Dear colleague,

Modelled as an assemblage of coated circular cylinders, silica with empty pores aligned in the film plane has two principal permittivities, and a single coated pore gives both in closed form.

Take static fields, no free charge, and a linear, isotropic continuum matrix of relative permittivity $k_m>1$. The pores have permittivity 1 and volume fraction $0<p<1$. They are infinitely long and run along $x$; $z$ is the film normal.

**One pore, one harmonic.** The cell is a pore of radius $a$ in a concentric silica shell of outer radius $b$, with $p=a^2/b^2$. Embed it in a uniform medium carrying a field $E$ along $y$, and choose that medium's permittivity $k_\perp$ so that the outside field is undisturbed. With polar angle $\theta$ measured from $y$, Laplace's equation is solved by

$$\phi=-\cos\theta\times\begin{cases}Ar,&r<a,\\ Br+Ca^2/r,&a<r<b,\\ Er,&r>b.\end{cases}$$

Continuity of potential and normal displacement at both radii requires

$$A=B+C,\qquad A=k_m(B-C),$$
$$E=B+pC,\qquad k_\perp E=k_m(B-pC).$$

With $N=k_m+1+p(k_m-1)$, the solution is

$$\frac AE=\frac{2k_m}{N},\qquad \frac BE=\frac{k_m+1}{N},\qquad \frac CE=\frac{k_m-1}{N},$$

$$k_\perp=k_m\,\frac{k_m+1-p(k_m-1)}{k_m+1+p(k_m-1)}.\tag{1}$$

By symmetry, (1) also holds along $z$. A uniform field along $x$ is tangential to every interface and meets the boundary conditions unchanged. Averaging the displacement gives

$$k_\parallel=k_m-p(k_m-1).\tag{2}$$

Since a cell disturbs nothing outside itself, we can replace the whole medium by non-overlapping scaled copies, filling the gaps with ever smaller ones. This assemblage, our model film, has porosity $p$ and permittivities (1) and (2).

**The general statement.** An isolated ellipsoidal void in an applied field $B$ along its principal axis $j$ has the uniform interior field

$$A=\frac{k_mB}{k_m-L_j(k_m-1)},\tag{3}$$

where the depolarisation factors $L_j$ sum to 1. The Maxwell Garnett premise is that (3) holds for aligned voids at finite porosity, with $B$ the mean matrix field. Mean displacement over $\varepsilon_0$ times mean field is then

$$k_j=\frac{pA+(1-p)k_mB}{pA+(1-p)B}=k_m-\frac{p\,k_m(k_m-1)}{k_m-(1-p)L_j(k_m-1)}.\tag{4}$$

For a cylinder, $A=B$ along the axis, so $L_x=0$; symmetry and the sum rule give $L_y=L_z=1/2$. These values turn (4) into (2) and (1).

They agree because the cell satisfies the premise. The shell field along $y$ is $B-C(a/r)^2\cos2\theta$, whose angular average is $B$, and $A/B=2k_m/(k_m+1)$ is (3) with $L_j=1/2$ at every porosity.

**Numbers.** With assumed model values $k_m=4$ and $p=0.3$:

| Field direction | $L_j$ | Pore field / mean field | $k_j$, cell | $k_j$, equation (4) |
|---|---|---|---|---|
| Along the pores | 0 | 1 | 3.10 | 3.10 |
| Across the pores | 1/2 | 1.36 | 2.78 | 2.78 |

A transverse field concentrates in the voids, which gives their low permittivity more weight:

$$k_\parallel-k_\perp=\frac{p(1-p)(k_m-1)^2}{N}>0,$$

here 0.320.

**For your measurement.** Treat the electrodes as parallel plates without fringing fields, separated by much more than the largest cell. A capacitor across the film thickness then reads $k_\perp$. Inverting that reading with the linear rule (2) would give an apparent porosity $pA/E=0.407$ instead of 0.3. The sidewall capacitance between two lines is likewise set by $k_\perp$ if they run along the pores. If they run at right angles to the pores, it is set by $k_\parallel$ and is 11.5 percent larger in this model.

The permittivity across the pores lies below that along them at every porosity $0<p<1$, as the plot of (1) and (2) against $p$ at fixed $k_m=4$ shows. The horizontal line is the capacitor reading $k_\perp=2.78$. It meets the curve (1) at the true porosity 0.3, but reaches the straight line (2) only at the apparent porosity 0.407.

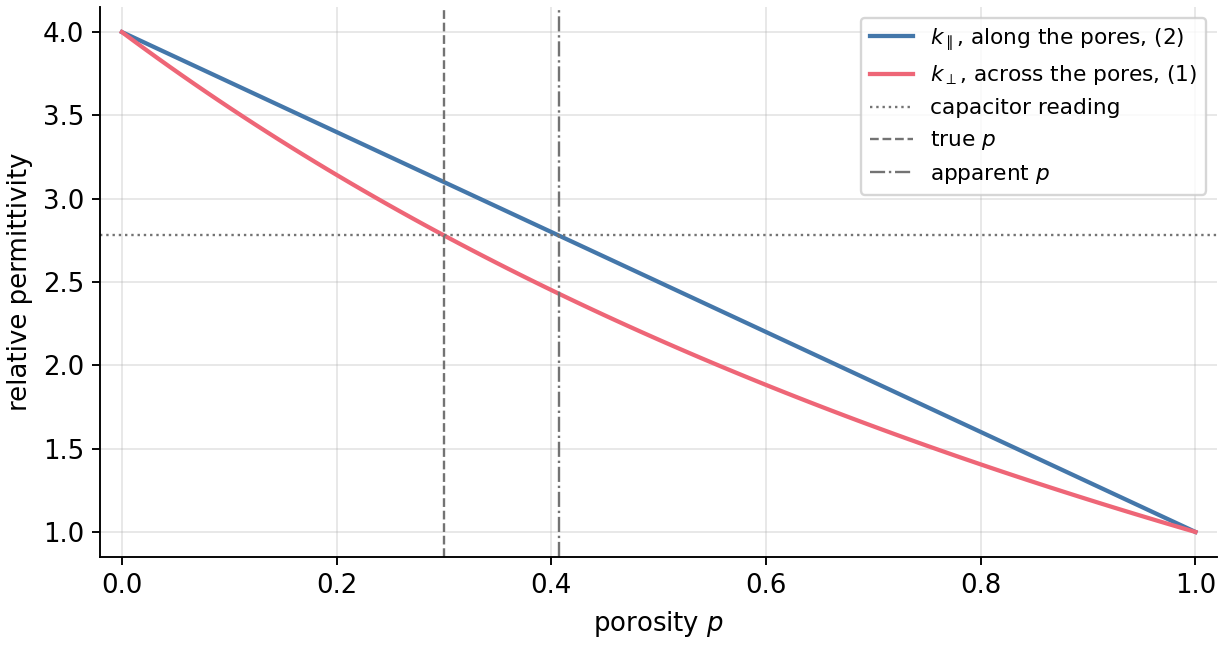

